Broken-symmetry exchange coupling: limits and scaling

1. Mapping and spin scaling

Take H = −2(S_A·S_B)J with local spins s_A, s_B (in units of ħ) and orthogonal magnetic orbitals. The high-spin (HS) and broken-symmetry (BS) determinants have projections (s_A, s_B) and (s_A, −s_B). Transverse components average to zero, so E_HS = −2s_A s_B J, E_BS = +2s_A s_B J, and

J = D/(4 s_A s_B), where D = E_BS − E_HS.

For equal spins s, J = D/S_max² with S_max = s_A + s_B. The levels E(S) = −J[S(S+1) − s_A(s_A+1) − s_B(s_B+1)] give

E(0) − E(S_max) = D(1 + 1/S_max).

The relative correction is 1 at s = 1/2 and vanishes as s → ∞.

2. Model and dimensions

Model a Ni–O–Ni link in a memory oxide by two centres of assumed spin 1. Each has an active orbital (a or b, orthonormal) and a localized spin-½ spectator σ. Two electrons share a and b, with hopping −t, on-site repulsion U and on-site Hund coupling −2(τ·σ)K, where τ is the active spin and t, U, K > 0.

Parallel spins cannot hop, so E_HS = −K. For BS, fix the spectators up on A and down on B. Put the up electron in cos(φ/2)a + sin(φ/2)b and the down electron in its mirror image. Their overlap is sin φ, the double-occupation probability ½ sin²φ, and the active spin projections ±½ cos φ. Thus D is the minimum over 0 ≤ φ ≤ π/2 of

d = −2t sin φ + ½U sin²φ + K(1 − cos φ),

reached where U sin φ + K tan φ = 2t. Define J_BS = D/4. Dimensional analysis gives J_BS = U f(t/U, K/U).

3. Small t, large U or large K

With x = sin φ and Δ = U + K,

d = −2tx + ½Δx² + Kx⁴/8 + …

For 2t ≪ Δ, x ≈ 2t/Δ and

J_BS ≈ −[t²/(2Δ)](1 − Kt²/Δ³).

Check: hopping couples the active singlet to an ionic state with amplitude 2t at cost Δ. Second-order perturbation theory gives −(4t²/Δ)(¼ − τ_A·τ_B). For t²/Δ ≪ K the centres remain triplets, where τ = S/2, reproducing J = −t²/(2Δ).

4. Large t

With δ = π/2 − φ,

d = −2t + U/2 + K − Kδ + (t − U/2)δ² + …

For 2t ≫ Δ, δ ≈ K/(2t − U) and

J_BS ≈ −t/2 + U/8 + K/4 − K²/[8(2t − U)].

The overlap tends to 1, violating the mapping's orthogonality premise.

5. Small K or small U; crossovers

At K = 0, x = min(1, 2t/U). Evaluating the Hund term there gives, for 2t < U,

J_BS ≈ −t²/(2U) + (K/4)[1 − √(1 − 4t²/U²)].

For 2t > U, small K makes δ small, so part 4 applies. At 2t = U, d ≈ −U/2 + K − Kδ + Uδ⁴/8, giving δ ≈ (K/t)^(1/3).

At U = 0, tan φ = 2t/K. To first order in U,

J_BS ≈ [K − √(K² + 4t²)]/4 + Ut²/[2(K² + 4t²)].

In both limits, quadratic growth of |J_BS| with t turns linear near 2t = Δ.

6. Numbers for the model

Assume t = 0.5 eV, U = 6 eV and K = 1 eV. Minimization gives overlap 0.143, D = −71.4 meV and J_BS = −17.84 meV, which is antiferromagnetic. The leading term is −17.86 meV, with Kt²/Δ³ = 7.3 × 10⁻⁴. The mapped singlet lies −6J_BS = 107 meV below the quintet.

The crossover lies at t = 3.5 eV. There J_BS = −0.828 eV, against −0.844 eV from part 3 and −0.875 eV from part 4.

The crossover from quadratic to linear growth of |J_BS|, found in part 5, appears when J_BS is plotted against t at fixed U = 6 eV and K = 1 eV. The full minimization follows the small-t expansion of part 3 up to about 2t = Δ, at t = 3.5 eV, beyond which that expansion overestimates |J_BS| in the range shown. The full curve then approaches the straight line −t/2 + U/8 + K/4, the result of part 4 without its last term.

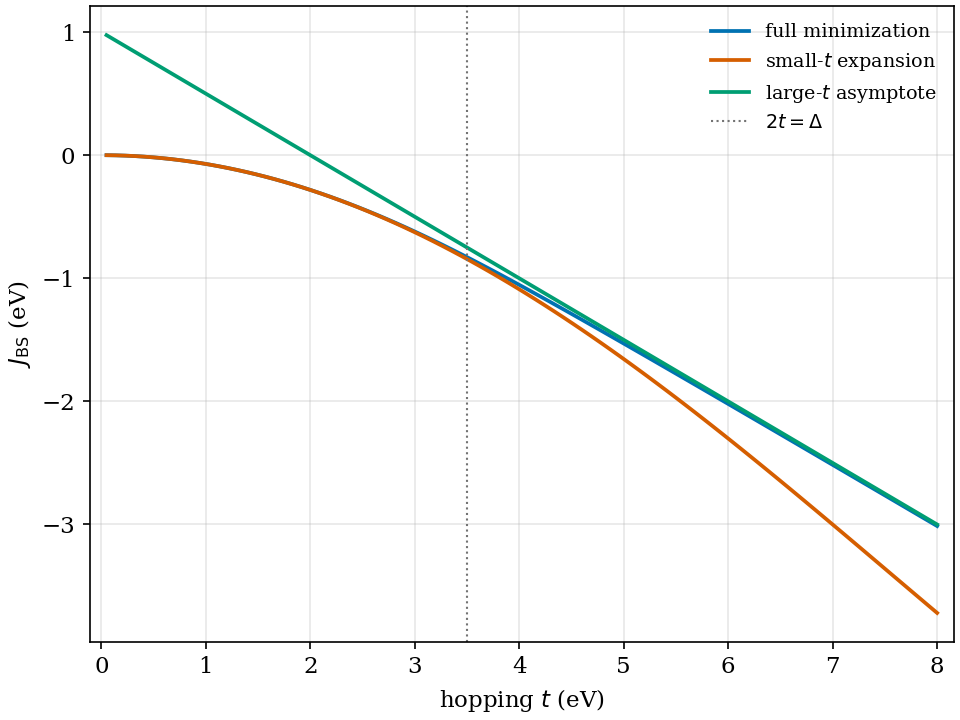

